# Where electroneutrality fails at the limiting current

When a cathode consumes cations as fast as neutral transport can supply them, the neutral solution predicts its own failure near the electrode. This guide finds the thickness of the region where it fails. At each **Predict** prompt, cover the lines below it and write down your answer first.

## 1. Premises and conventions

The cathode lies at $x=0$ and the edge of the diffusion layer at $x=L$. Transport is steady and one-dimensional, and there is no convection for $0<x<L$. The solution is dilute and ideal, has uniform permittivity $\varepsilon$, and contains one salt with ions of charge $+e$ and $-e$. The number densities are $c_+$ and $c_-$, and the bulk value of each is $c_0$. The cathode consumes cations alone, so the anion flux is zero.

Let $\phi$ be the electric potential and $\psi=e\phi/k_BT$ its dimensionless form. A prime denotes $d/dx$. Write $N>0$ for the cation flux towards the cathode and $D_+$ for the cation diffusion coefficient. The Nernst–Planck equations are then

$$c_+'+c_+\psi'=\frac{N}{D_+},\qquad c_-'-c_-\psi'=0. \tag{1}$$

Poisson's equation is $\varepsilon\phi''=-e(c_+-c_-)$. With the bulk Debye length defined by

$$\lambda^2=\frac{\varepsilon k_BT}{2e^2c_0},$$

it becomes

$$c_+-c_-=-2\lambda^2c_0\,\psi''. \tag{2}$$

The factor 2 in $\lambda^2$ counts both ion species.

## 2. The neutral solution

Set $c_+=c_-=c$ in (1).

**Predict.** Which combination of the two equations removes the potential?

Their sum does, because the migration terms cancel:

$$2c'=\frac{N}{D_+}\quad\Longrightarrow\quad c(x)=c_0-\frac{N}{2D_+}(L-x).$$

The limiting flux is defined as the one that brings this neutral concentration to zero at the cathode. Setting $c(0)=0$ gives

$$N_{\lim}=\frac{2D_+c_0}{L},\qquad c(x)=c_0\frac{x}{L}. \tag{3}$$

The anion equation now fixes the potential gradient:

$$\psi'=\frac{c'}{c}=\frac1x,\qquad \psi=\ln\frac{x}{L}, \tag{4}$$

with $\psi=0$ at $x=L$.

## 3. Let the neutral solution test itself

Neutrality requires the difference $c_+-c_-$ to be small compared with the sum $c_++c_-$. Define the charge fraction

$$r=\frac{c_+-c_-}{c_++c_-}.$$

**Predict.** Insert the neutral potential into Poisson's equation. With which power of $x$ does the implied $r$ grow towards the cathode?

From (4), $\psi''=-1/x^2$, so (2) demands a positive charge

$$c_+-c_-=\frac{2\lambda^2c_0}{x^2}.$$

The neutral sum is $2c_0x/L$. Dividing,

$$r=\frac{\lambda^2L}{x^3}. \tag{5}$$

One factor $1/x$ comes from the vanishing salt concentration and two come from the curvature of the potential. The fraction reaches 1 at

$$\boxed{\delta=\lambda^{2/3}L^{1/3}}. \tag{6}$$

At $x\le\delta$ the neutral solution contradicts the premise from which it was obtained. This identifies a candidate thickness. To show that the charged layer itself has this scale, neutrality must be dropped.

The self-test that led to (6) compares the neutral sum $2c_0x/L$ with the charge $2\lambda^2c_0/x^2$ that Poisson's equation demands. Both are plotted against $x/\delta$ in units of $2c_0\delta/L$, so that neither $\lambda$ nor $L$ needs a value. Towards the cathode the sum falls while the implied charge rises, and the two lines cross at $x=\delta$.

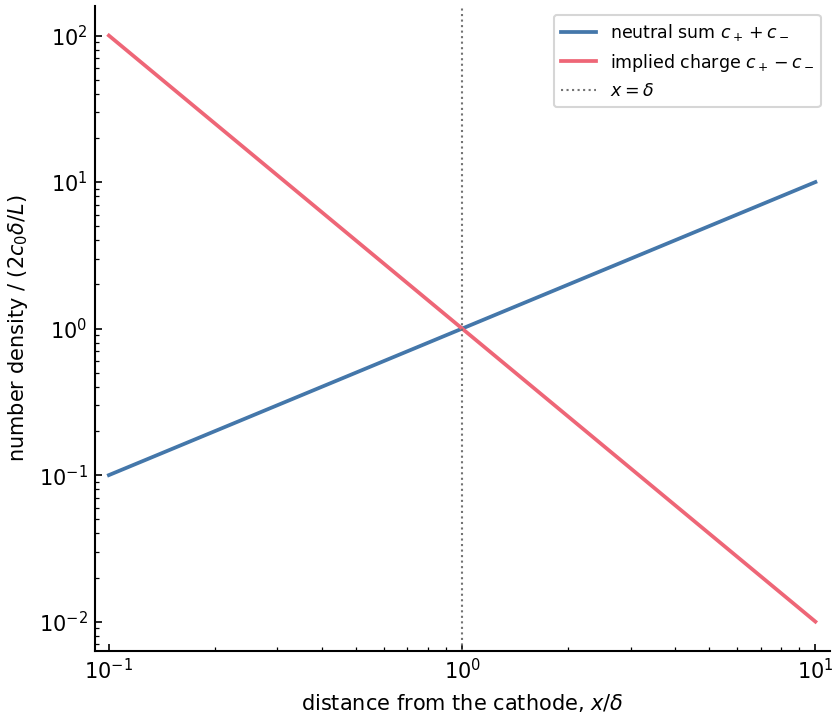

## 4. One equation without neutrality

Keep the flux at $N_{\lim}$, so that $N/D_+=2c_0/L$, and write $E=\psi'$. This $E$ is the dimensionless potential gradient; the electric field is $-(k_BT/e)E$.

**Predict.** Add the two equations in (1) again, now with $c_+\ne c_-$. Which term survives, and can it be integrated?

The sum is

$$(c_++c_-)'+(c_+-c_-)E=\frac{2c_0}{L}.$$

By (2), the surviving migration term is $-2\lambda^2c_0E'E=-\lambda^2c_0(E^2)'$. Every term is therefore a derivative, and integration gives

$$c_++c_-=\lambda^2c_0E^2+\frac{2c_0}{L}(x-s), \tag{7}$$

where $s$ is a constant. At the outer edge impose $c_++c_-=2c_0$ and the neutral value $E=1/L$. Then

$$s=\frac{\lambda^2}{2L},\qquad \frac{s}{\delta}=\frac12\left(\frac{\lambda}{L}\right)^{4/3}.$$

Subtracting the anion equation from the cation equation gives

$$(c_+-c_-)'+(c_++c_-)E=\frac{2c_0}{L}.$$

Insert (2) and (7), then divide by $2c_0$:

$$-\lambda^2E''+\frac{\lambda^2}{2}E^3+\frac{x-s}{L}E=\frac1L. \tag{8}$$

## 5. Find the length hidden in the equation

Set $x-s=\ell X$ and $E=F(X)/\ell$, with $\ell$ not yet chosen. Multiplying (8) by $L$ gives

$$\frac{\lambda^2L}{\ell^3}\left(-F''+\frac12F^3\right)+XF=1,$$

where primes on $F$ denote $d/dX$.

**Predict.** Which choice of $\ell$ removes both $\lambda$ and $L$?

The choice $\ell^3=\lambda^2L$, that is $\ell=\delta$. The result is

$$F''=\frac12F^3+XF-1. \tag{9}$$

The cathode sits at $X=-s/\delta$, which tends to 0 as $\lambda/L\to0$. From here on we take this limit and place the cathode at $X=0$.

Using $\lambda^2/\delta^2=\delta/L$, equations (2) and (7) become

$$c_+-c_-=-2c_0\frac{\delta}{L}F',\qquad c_++c_-=c_0\frac{\delta}{L}\left(F^2+2X\right),$$

and hence

$$r=\frac{-2F'}{F^2+2X}. \tag{10}$$

The charge fraction depends on position through $X=x/\delta$.

## 6. Join the layer to the neutral solution

Far from the cathode, $E$ must approach $1/x$, so $F$ must approach $1/X$. We consider solutions that exist for all $X\ge0$ and have an expansion $F=1/X+a/X^4+\dots$ that may be differentiated term by term.

**Predict.** What value must $a$ take?

Collect the terms of order $X^{-3}$ in (9). The left side contributes 2. The right side contributes $\frac12$ from $F^3/2$ and $a$ from $XF-1$. Thus $2=\frac12+a$, and

$$F=\frac1X+\frac{3}{2X^4}+\dots \tag{11}$$

Since $F'\to-1/X^2$ and $F^2+2X\to2X$ to leading order, (10) gives

$$X^3r\to1\qquad(X\to\infty). \tag{12}$$

This is the neutral estimate (5), recovered from the equation that does not assume neutrality.

## 7. Does the electrode condition change the scale?

Equation (9) needs a condition at the cathode. Let this be a fixed scaled gradient $F(0)=F_0$, for which a solution of the stated kind is assumed to exist.

**Predict.** If two solutions have different $F_0$, does their difference reach far into the solution?

Let the solutions be $F_1$ and $F_2$, and let $g=F_1-F_2$. Subtracting their equations and factoring the cubes gives

$$g''=qg,\qquad q=X+\frac12\left(F_1^2+F_1F_2+F_2^2\right).$$

The bracket equals $(F_1+F_2/2)^2+3F_2^2/4$, so $q\ge X$. Consequently

$$(g^2)''=2g'^2+2qg^2\ge0.$$

Thus $g^2$ is convex. Because it also tends to zero at infinity, it cannot increase anywhere. Two consequences follow.

- If $g(0)=0$, then $g=0$ everywhere. The value $F_0$ selects one solution.
- If $g$ is not identically zero, it keeps one sign. Take $g>0$ by choosing the order of the solutions.

For any $X_1>0$, compare $g$ with

$$h=g(X_1)\,e^{-\sqrt{X_1}(X-X_1)},\qquad h''=X_1h.$$

The difference $w=g-h$ vanishes at $X_1$ and at infinity. If it were positive somewhere beyond $X_1$, it would have a positive maximum, where $w''\le0$. But there $w''=qg-X_1h\ge X_1w>0$, a contradiction. Hence $g\le h$ for $X\ge X_1$: the influence of the cathode condition decays at least exponentially in $x/\delta$, while the charge fraction has the power-law tail (12).

## 8. State the thickness precisely

Choose a small threshold $\eta$ and define the layer edge $x_\eta$ as the outermost point where $r=\eta$. By (12), such a point exists for sufficiently small $\eta$, provided $r$ exceeds $\eta$ somewhere closer to the cathode; the tail supplies such points as $\eta\to0$.

**Predict.** How does $x_\eta$ depend on $\lambda$ and $L$ when $\eta$ and $F_0$ are fixed?

Equations (9) and (10) contain neither length, so the edge lies at a pure number $X_\eta$:

$$x_\eta=X_\eta(\eta,F_0)\,\lambda^{2/3}L^{1/3}. \tag{13}$$

For small thresholds, (12) supplies the number:

$$x_\eta\simeq\eta^{-1/3}\,\delta\qquad(\eta\to0), \tag{14}$$

whatever the admissible value of $F_0$. The space-charge layer therefore has a thickness of order $\lambda^{2/3}L^{1/3}$. Its ratio to the bulk Debye length is $\delta/\lambda=(L/\lambda)^{1/3}$, which exceeds 1 whenever $L>\lambda$.

## 9. Numerical illustration: a recessed silver contact

Consider a model of silver plating from AgClO₄ in acetonitrile. The microelectrode is a contact pad at the bottom of a straight recess with uncharged, impermeable side walls. The recess depth is $L=$ 10 μm, and the concentration at its mouth is held at 1 mol/m³. The salt is taken as fully dissociated, the perchlorate ion as unreactive, and the temperature is 298 K. The relative permittivity is assumed to be 36, and the cation diffusion coefficient is assumed to be 2 × 10⁻⁹ m²/s.

**Predict.** Before calculating, decide which of these inputs does not affect $\delta$.

It is the diffusion coefficient. It sets the limiting current density, $i_{\lim}=2eD_+c_0/L$, which is 38.6 A/m² here, but it is absent from (6).

The remaining values give

| Quantity | Model value |
|---|---:|
| Bulk Debye length $\lambda$ | 6.51 nm |
| Space-charge scale $\delta=\lambda^{2/3}L^{1/3}$ | 75.1 nm |
| Ratio $\delta/\lambda$ | 11.5 |
| Ratio $\delta/L$ | 0.00751 |
| Relative shift $s/\delta$ | 2.82 × 10⁻⁵ |

For a threshold $\eta=$ 0.01, the leading-order formula (14) places the layer edge at 349 nm from the cathode. These lengths belong to the model with its assumed permittivity: the charged region is thicker than the bulk Debye length and thinner than the recess depth.